\paragraph{At the definition of $\Omega$.}
Electrons occupy $M$ sites at a temperature $T>0$, and $\beta=1/k_BT$. The Hamiltonian $\hat H=\hat H_0+\sum_i v_i\hat n_i$ commutes with $\hat N=\sum_i\hat n_i$, and $v_i$ is the potential energy of an electron on site $i$. Integrals over $\mathbf r$ become sums over sites, functional derivatives become partial derivatives, and every derivative is taken at fixed $T$. The grand potential and its first derivatives are
\begin{equation}
\Omega=-k_BT\ln\Xi,\qquad \Xi=\mathrm{Tr}\,e^{-\beta(\hat H-\mu\hat N)},\qquad
N=-\frac{\partial\Omega}{\partial\mu},\qquad \rho_i=\frac{\partial\Omega}{\partial v_i}.
\end{equation}
In the Legendre relation $\Omega=A-\mu N$, the Helmholtz free energy $A(N,v)$ takes the place of the ground-state energy. Its first derivatives are $\mu$ and $\rho_i$. The hardness is $\eta=\partial^2A/\partial N^2$, without a factor $1/2$, and the Fukui function is $f_i=(\partial\rho_i/\partial N)_v$.

\paragraph{At the three softnesses.}
The global softness, the local softness and the softness kernel are second derivatives of $\Omega$:
\begin{equation}
S=\Big(\frac{\partial N}{\partial\mu}\Big)_v=\frac1\eta,\qquad
s_i=\Big(\frac{\partial\rho_i}{\partial\mu}\Big)_v=-\Big(\frac{\partial N}{\partial v_i}\Big)_\mu,\qquad
s_{ij}=-\Big(\frac{\partial\rho_i}{\partial v_j}\Big)_\mu .
\end{equation}
The two forms of $s_i$ are the two orders of one mixed derivative, and the chain rule gives $s_i=Sf_i$. Since $\Omega$ depends on its arguments through the differences $v_i-\mu$, raising all $v_j$ together is the same as lowering $\mu$. Hence $\sum_js_{ij}=s_i$ and $\sum_is_i=S$. Differentiating the trace twice with respect to $\mu$ gives
\begin{equation}\label{eq:var}
k_BT\,S=\langle\hat N^2\rangle-\langle\hat N\rangle^2\equiv\kappa_2 ,
\end{equation}
which is positive at $T>0$, so that division by $S$ is allowed.

\paragraph{At the step $dN=0$, where the assumption enters.}
A general variation reads
\begin{equation}
d\rho_i=-\sum_js_{ij}\,dv_j+s_i\,d\mu,\qquad dN=-\sum_js_j\,dv_j+S\,d\mu .
\end{equation}
Setting $dN=0$ fixes $d\mu=\sum_jf_j\,dv_j$. Inserting this in $d\rho_i$ gives the Berkowitz--Parr relation,
\begin{equation}\label{eq:bp}
\chi_{ij}\equiv\Big(\frac{\partial\rho_i}{\partial v_j}\Big)_N=\frac{\partial^2A}{\partial v_i\,\partial v_j}=-s_{ij}+\frac{s_is_j}{S},
\end{equation}
and the sum rules for the softnesses give $\sum_j\chi_{ij}=0$.

The condition $dN=0$ constrains a mean value. The state remains grand canonical, with the variance \eqref{eq:var}, while $\mu$ is readjusted to keep the mean in place. To read \eqref{eq:bp} as the response of a system that exchanges heat but no electrons with its surroundings is to assume that \emph{fixing the mean electron number is equivalent to fixing the electron number itself}. This assumption is now dropped.

\paragraph{At ``fixed $N$'', taken literally.}
For an integer $N$, let $Z_N$ be the trace of $e^{-\beta\hat H}$ over the states with $N$ electrons. The canonical free energy is $F_N=-k_BT\ln Z_N$, and the canonical kernel is $\chi^c_{ij}=\partial^2F_N/\partial v_i\partial v_j$. Choose $\mu$, for each $v$, so that the grand-canonical mean equals this integer. The probability of finding $N$ electrons in that ensemble is $P_N=Z_Ne^{\beta\mu N}/\Xi$. Its logarithm gives the identities
\begin{equation}\label{eq:id}
F_N=A-k_BT\ln P_N,\qquad
\chi^c_{ij}-\chi_{ij}=-k_BT\Big(\frac{\partial^2\ln P_N}{\partial v_i\,\partial v_j}\Big)_N .
\end{equation}
The assumption therefore amounts to discarding the curvature of $\ln P_N$ with respect to the potential. A uniform shift of $v$ leaves $P_N$ unchanged, so $\chi^c$ obeys the same sum rule as $\chi$. The sum rule cannot distinguish the two kernels.

\paragraph{At the probability $P_N$.}
From here on the electrons are noninteracting and of one spin species. The one-electron levels $\epsilon_k$ are then occupied independently, with probabilities $n_k=1/(1+e^{\beta(\epsilon_k-\mu)})$. A Fourier integral picks out the terms with $N$ electrons:
\begin{equation}\label{eq:proj}
P_N=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,e^{-iN\varphi}\,\Phi(\varphi),\qquad
\Phi=\prod_k\big(1-n_k+n_ke^{i\varphi}\big).
\end{equation}
The cumulants of the electron number are defined by $\ln\Phi=\sum_m\kappa_m(i\varphi)^m/m!$. They obey $\kappa_1=N$ and $\kappa_{m+1}=k_BT\,\partial\kappa_m/\partial\mu$. Because $k_BT\,\partial n_k/\partial\mu=n_k(1-n_k)$, each $\kappa_m$ with $m\ge2$ is a sum of terms $n_k(1-n_k)$ multiplied by a polynomial in $n_k$. Thus $|\kappa_m|$ is bounded by $\kappa_2$ times a constant that is independent of the levels.

The squared modulus of one factor of $\Phi$ is $1-2n_k(1-n_k)(1-\cos\varphi)$. With $1-y\le e^{-y}$ this yields
\begin{equation}
|\Phi|\le e^{-\kappa_2(1-\cos\varphi)} .
\end{equation}
Take $\kappa_2\gg1$ as a premise. The integral is then dominated by angles of order $\kappa_2^{-1/2}$, and its limits can be sent to infinity with an exponentially small error. The term linear in $\varphi$ cancels against $e^{-iN\varphi}$ by the choice of $\mu$. Expanding the cubic and quartic terms and dropping odd powers leaves
\begin{equation}\label{eq:gauss}
\begin{aligned}
P_N&=\int_{-\infty}^{\infty}\frac{d\varphi}{2\pi}\,e^{-\kappa_2\varphi^2/2}\Big(1+\frac{\kappa_4\varphi^4}{24}-\frac{\kappa_3^2\varphi^6}{72}+\dots\Big)\\
&=\frac{1}{\sqrt{2\pi\kappa_2}}\Big(1+\frac{\kappa_4}{8\kappa_2^2}-\frac{5\kappa_3^2}{24\kappa_2^3}+O(\kappa_2^{-2})\Big).
\end{aligned}
\end{equation}
Both fractions in the last bracket are $O(1/\kappa_2)$. With \eqref{eq:var} and \eqref{eq:id},
\begin{equation}\label{eq:F}
F_N=A+\frac{k_BT}{2}\ln(2\pi k_BT\,S)+O(k_BT/\kappa_2).
\end{equation}

\paragraph{At the missing term of the relation.}
The logarithm in \eqref{eq:F} depends on the potential through $\ln S=-\ln\eta$. Derivatives of $A$ with respect to $N$ and $v$ commute, so
\begin{equation}
\Big(\frac{\partial\eta}{\partial v_i}\Big)_N=\frac{\partial^2\rho_i}{\partial N^2}\equiv f^{(2)}_i,\qquad
\Big(\frac{\partial^2\eta}{\partial v_i\,\partial v_j}\Big)_N=\frac{\partial^2\chi_{ij}}{\partial N^2},
\end{equation}
where $f^{(2)}_i=\partial f_i/\partial N$ is the dual descriptor. One derivative of $-\tfrac12k_BT\ln\eta$ gives the first correction to the density, $\Delta\rho_i=-\tfrac12\kappa_2f^{(2)}_i$. A second derivative gives the first correction to the kernel:
\begin{equation}\label{eq:main}
\begin{aligned}
\chi^c_{ij}&=-s_{ij}+\frac{s_is_j}{S}+\Delta\chi_{ij}+\dots,\\
\Delta\chi_{ij}&=\frac{k_BT}{2}\Big(\frac{\partial^2\ln S}{\partial v_i\,\partial v_j}\Big)_N
=-\frac{k_BT\,S}{2}\Big(\frac{\partial^2\chi_{ij}}{\partial N^2}-S f^{(2)}_if^{(2)}_j\Big).
\end{aligned}
\end{equation}
Every quantity on the right belongs to the grand-canonical ensemble. The correction is symmetric in $i$ and $j$. It also sums to zero over $j$, because $\sum_j\chi_{ij}=0$ and $\sum_jf_j=1$ hold at every $N$ and can be differentiated twice and once, respectively.

\paragraph{At the same term, for uncoupled sites.}
Take $M$ equivalent sites without hopping, at a filling $\nu=N/M$ between $0$ and $1$. Then $s_{ij}=\beta\nu(1-\nu)\delta_{ij}$, $f_i=1/M$, $f^{(2)}_i=0$ and $\kappa_2=M\nu(1-\nu)$. Equations \eqref{eq:bp} and \eqref{eq:main} give
\begin{equation}
\chi_{ij}=-\beta\nu(1-\nu)\Big(\delta_{ij}-\frac1M\Big),\qquad \Delta\chi_{ij}=\frac{\chi_{ij}}{M}.
\end{equation}
The canonical kernel follows from counting. All arrangements of the $N$ electrons are equally probable, so $\langle\hat n_i^2\rangle=\nu$ and $\langle\hat n_i\hat n_j\rangle=N(N-1)/[M(M-1)]$ for $i\ne j$. The kernel is $-\beta$ times the covariance of the occupations, which is
\begin{equation}\label{eq:atom}
\chi^c_{ij}=\frac{M}{M-1}\,\chi_{ij}=\Big(1+\frac1M+\frac1{M^2}+\dots\Big)\chi_{ij}.
\end{equation}
The term in $1/M$ reproduces $\Delta\chi_{ij}$. On the diagonal, \eqref{eq:atom} reads $\chi^c_{ii}=-s_{ii}$: here the difference between the ensembles cancels the whole of the term $s_i^2/S$.

\paragraph{At the levels of the chain.}
The model system is a one-dimensional channel: an open tight-binding chain of $M$ sites with the hopping matrix element $-t$ between neighbours and an assumed $t=0.1$~eV. A gate sets the potential energy $v_1=\lambda$ of the end site, and all other $v_i$ vanish. The quantity to be found is the response $\chi^c_{11}$ of the end site at $\lambda=0$.

Write $L=M+1$. The amplitudes $\psi_j=\sin[(L-j)\theta]$ with $\epsilon=-2t\cos\theta$ satisfy the eigenvalue equation on the sites $2$ to $M$. The equation on site $1$ requires $t\sin L\theta+\lambda\sin M\theta=0$, that is,
\begin{equation}
\tan L\theta=\frac{\lambda\sin\theta}{t+\lambda\cos\theta}.
\end{equation}
Its expansion is $L\theta=k\pi+(\lambda/t)\sin\theta-(\lambda/t)^2\sin\theta\cos\theta+\dots$ with $k=1,\dots,M$. Iterating about $\theta_k=k\pi/L$ gives
\begin{equation}
\theta=\theta_k+\frac{\lambda}{t}\,\frac{\sin\theta_k}{L}+\frac{\lambda^2}{t^2}\Big(\frac1{L^2}-\frac1L\Big)\sin\theta_k\cos\theta_k+\dots
\end{equation}
The levels are therefore $\epsilon_k+a_k\lambda+\tfrac12b_k\lambda^2+\dots$, with
\begin{equation}\label{eq:ab}
\epsilon_k=-2t\cos\theta_k,\qquad a_k=\frac2L\sin^2\theta_k,\qquad b_k=\frac{2L-3}{2L}\,\frac{a_k\epsilon_k}{t^2}.
\end{equation}
Let $M$ be even and $N=M/2$. Under $k\to L-k$ the quantities $\epsilon_k$ and $b_k$ change sign and $a_k$ does not, so $\mu=0$ at $\lambda=0$.

\paragraph{At the three terms for the end site.}
Define $g(\epsilon)=\beta/[2(1+\cosh\beta\epsilon)]$, the negative derivative of the Fermi function. Let $g_k$, $g_k'$ and $g_k''$ be the values of $g$ and its energy derivatives at $\epsilon_k-\mu$. The grand potential depends on $\lambda$ through the levels, and differentiating it gives
\begin{equation}\label{eq:soft}
S=\sum_kg_k,\qquad s_1=\sum_kg_ka_k,\qquad s_{11}=\sum_k\big(g_ka_k^2-b_kn_k\big).
\end{equation}
With $d_k=a_k-f_1$ and $f_1=s_1/S$, the relation \eqref{eq:bp} becomes
\begin{equation}\label{eq:chi}
\chi_{11}=\sum_k\big(b_kn_k-g_kd_k^2\big).
\end{equation}
At fixed $N$ the chemical potential moves at the rate $d\mu/d\lambda=f_1$, so $\epsilon_k-\mu$ moves at the rate $d_k$. Along this path
\begin{equation}
\frac{dS}{d\lambda}=\sum_kg_k'd_k,\qquad
\frac{d^2S}{d\lambda^2}=\sum_k\Big[g_k''d_k^2+g_k'\Big(b_k-\frac{d^2\mu}{d\lambda^2}\Big)\Big].
\end{equation}
At half filling $g_k'$ is odd under $k\to L-k$ and $d_k$ is even. The first derivative vanishes, and so does the coefficient of $d^2\mu/d\lambda^2$. The first form of $\Delta\chi$ in \eqref{eq:main} reduces to
\begin{equation}\label{eq:dchi}
\Delta\chi_{11}=\frac{k_BT}{2S}\sum_k\big(g_k''d_k^2+g_k'b_k\big).
\end{equation}

\paragraph{At the canonical kernel without expansion.}
The remainder left by \eqref{eq:dchi} can be found by differentiating the projection integral itself,
\begin{equation}
Z_N=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,e^{-iN\varphi}\prod_k\big(1+e^{-\beta\epsilon_k(\lambda)+i\varphi}\big).
\end{equation}
Put $x_k=\beta\epsilon_k$ and $\tilde n_k=1/(1+e^{x_k-i\varphi})$. At $\lambda=0$ the logarithm of the product has the first derivative $-\beta X$, where $X=\sum_ka_k\tilde n_k$. Its second derivative is $-\beta\sum_kb_k\tilde n_k+\beta^2\sum_ka_k^2\tilde n_k(1-\tilde n_k)$. If $\langle\cdot\rangle_\varphi$ denotes the average with the normalized integrand as weight,
\begin{equation}
\chi^c_{11}=\Big\langle\sum_k\big[b_k\tilde n_k-\beta a_k^2\tilde n_k(1-\tilde n_k)\big]\Big\rangle_\varphi-\beta\big(\langle X^2\rangle_\varphi-\langle X\rangle_\varphi^2\big).
\end{equation}
Now pair the level $k$ with the level $L-k$, and let a prime restrict a sum or product to $k\le M/2$. With $D_k=\cosh x_k+\cos\varphi$ one has $\tilde n_k=\tfrac12+(i\sin\varphi-\sinh x_k)/2D_k$. The weight becomes proportional to the real, even function $W=\prod_k'D_k/(\cosh x_k+1)$. Since $\sum_ka_k=1$, also $X=\tfrac12+iU$ with $U=\sum_k'a_k\sin\varphi/D_k$, which is odd in $\varphi$ and averages to zero. The result is
\begin{equation}\label{eq:can}
\begin{aligned}
\chi^c_{11}&=\frac{\int_0^\pi WY\,d\varphi}{\int_0^\pi W\,d\varphi},\\
Y&=\beta U^2-{\sum_k}'\Big[\frac{b_k\sinh x_k}{D_k}+\beta a_k^2\,\frac{1+\cosh x_k\cos\varphi}{D_k^2}\Big].
\end{aligned}
\end{equation}
No condition on $\kappa_2$ has been used in \eqref{eq:can}.

\paragraph{At the limit of a long chain.}
Let $L$ grow at fixed $T$. By \eqref{eq:ab}, $a_k$, $b_k$ and $d_k$ are of order $1/L$. The first two derivatives of each cumulant with respect to $\lambda$ therefore stay bounded, while $\kappa_2$ grows as $L$. It follows that the logarithm in \eqref{eq:F} contributes to $\chi^c_{11}$ at order $1/L$, and the two fractions in the last bracket of \eqref{eq:gauss} at order $1/L^2$ at most.

Replace $\sum_k$ by $(L/\pi)\int_0^\pi d\theta$ and define
\begin{equation}
I_0=\frac1\pi\int_0^\pi g(-2t\cos\theta)\,d\theta,\qquad
I_1=\frac1\pi\int_0^\pi g(-2t\cos\theta)\sin^2\theta\,d\theta .
\end{equation}
To leading order $S=LI_0$ and $s_1=2I_1$. In \eqref{eq:dchi} the sum of $g_k''d_k^2$ is of order $1/L$, and the sum of $g_k'b_k$ has a finite limit. Using $dg/d\theta=2t\sin\theta\,g'$ and integrating by parts,
\begin{equation}
\sum_kg_k'b_k\to\frac{2}{\pi t^2}\int_0^\pi g'\epsilon\sin^2\theta\,d\theta
=\frac{2}{\pi t^2}\int_0^\pi g\cos2\theta\,d\theta=\frac{2(I_0-2I_1)}{t^2}.
\end{equation}
The second term of the Berkowitz--Parr relation and the correction to it are then
\begin{equation}
\frac{s_1^2}{S}\simeq\frac{4I_1^2}{LI_0},\qquad
\Delta\chi_{11}\simeq\frac{k_BT\,(I_0-2I_1)}{Lt^2I_0}.
\end{equation}
Both fall as $1/L$, so their ratio tends to a constant:
\begin{equation}\label{eq:R}
R_\infty=\lim_{L\to\infty}\frac{\Delta\chi_{11}}{s_1^2/S}=\frac{k_BT\,(I_0-2I_1)}{4t^2I_1^2}.
\end{equation}
This constant is negative at every $T>0$, because $g'\epsilon<0$ for $\epsilon\neq0$. Lengthening the chain brings $\chi^c_{11}$ and $\chi_{11}$ together, but it brings both to $-s_{11}$ at the same rate. For the closed chain, the leading departure from $-s_{11}$ is $(1+R_\infty)\,s_1^2/S$.

For $k_BT\ll t$ the function $g$ tends to a delta function, and $I_0$ and $I_1$ both tend to $1/2\pi t$. For $k_BT\gg t$ the expansion $g=\beta/4-\beta^3\epsilon^2/16+\dots$ gives $I_1\simeq\beta/8$ and $I_0-2I_1\simeq-\beta^3t^2/16$. Hence
\begin{equation}\label{eq:lim}
R_\infty\simeq-\frac{\pi k_BT}{2t}\quad(k_BT\ll t),\qquad R_\infty\to-1\quad(k_BT\gg t).
\end{equation}
The second limit is the cancellation found for uncoupled sites in \eqref{eq:atom}.

The plot below shows $-R_\infty$ from \eqref{eq:R} against temperature for the half-filled chain with $t=0.1$~eV, on logarithmic axes and together with the two limits in \eqref{eq:lim}. The ratio first grows in proportion to $T$, then bends over and levels off towards $1$ as $k_BT$ passes $t$, which happens at $1160$~K. In a long chain the correction is thus a small part of $s_1^2/S$ only for $k_BT\ll t$, and it cancels nearly all of that term for $k_BT\gg t$.

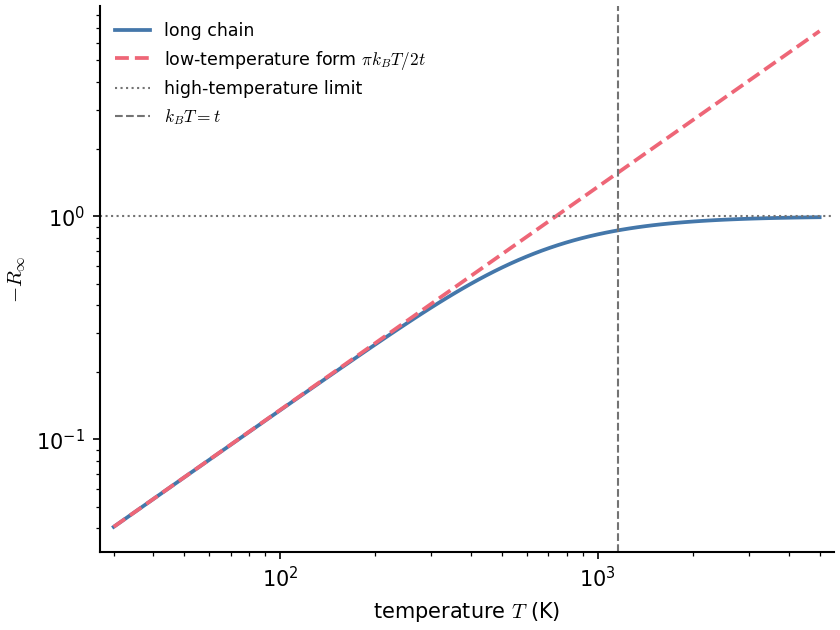

\paragraph{At the size of the correction.}
At $T=300$~K the model has $k_BT/t=0.259$. The table lists the two terms of \eqref{eq:bp} from \eqref{eq:soft}, the first correction from \eqref{eq:dchi}, and the full difference between the ensembles from \eqref{eq:can} and \eqref{eq:chi}. The kernels are multiplied by $t$ to make them pure numbers.

\begin{center}
\begin{tabular}{rccccc}
\hline
$M$ & $\kappa_2$ & $-t\,s_{11}$ & $t\,s_1^2/S$ & $t\,\Delta\chi_{11}$ & $t\,(\chi^c_{11}-\chi_{11})$\\
\hline
10 & $0.47$ & $-0.3914$ & $0.05235$ & $-0.01801$ & $-0.01826$\\
20 & $0.89$ & $-0.3917$ & $0.02760$ & $-0.00985$ & $-0.01018$\\
40 & $1.74$ & $-0.3917$ & $0.01413$ & $-0.00528$ & $-0.00536$\\
\hline
\end{tabular}
\end{center}

For $M=40$ the Berkowitz--Parr relation gives $\chi_{11}=-3.78$~eV$^{-1}$, and the first correction is $\Delta\chi_{11}=-0.0528$~eV$^{-1}$. The two have the same sign, so the end site of the closed chain responds more strongly than \eqref{eq:bp} states, by $1.4$\,\% at this order. Measured against the term $s_1^2/S$, the same correction is a fraction $-0.373$. The long-chain value \eqref{eq:R} is $R_\infty=-0.391$, and the low-temperature form in \eqref{eq:lim} gives $-0.406$.

The first correction misses the full difference by $3.2$\,\% at $M=20$ and by $1.6$\,\% at $M=40$. Between these two lengths the remainder $\chi^c_{11}-\chi_{11}-\Delta\chi_{11}$ falls by a factor of $3.8$; a pure $1/L^2$ law corresponds to $3.8$.

\paragraph{At the order of the limits.}
In \eqref{eq:lim} the chain is made long before it is cooled. Now let $T\to0$ at fixed even $M$. No level lies at $\epsilon=0$, so all $g_k$ vanish exponentially, and \eqref{eq:chi} tends to $\sum_k'b_k$. This is the second derivative of the energy of the nondegenerate $N$-electron ground state, and hence also the limit of $\chi^c_{11}$. The two kernels agree at zero temperature.

The expression \eqref{eq:dchi} has a different limit. The two levels next to $\mu$ dominate both $S$ and the sum. They share one value of $a_k$, so their $d_k$ vanish exponentially, and for them $g_k'/g_k\to-\beta\,\mathrm{sgn}\,\epsilon_k$. Therefore
\begin{equation}
\Delta\chi_{11}\to-\tfrac12\,b_{M/2+1}\ne0\qquad(T\to0,\ M\ \text{fixed}).
\end{equation}
In this limit $\kappa_2\to0$, so the premise $\kappa_2\gg1$ of \eqref{eq:gauss} cannot be removed from \eqref{eq:main}. For $k_BT\ll t$ the long chain has $\kappa_2\simeq Lk_BT/2\pi t$, which is $k_BT$ divided by the level spacing $2\pi t/L$ at the band centre. The law $\Delta\chi_{11}\simeq-(\pi k_BT/2t)\,s_1^2/S$ is thus established for the half-filled chain of noninteracting electrons in the range $2\pi t/L\ll k_BT\ll t$.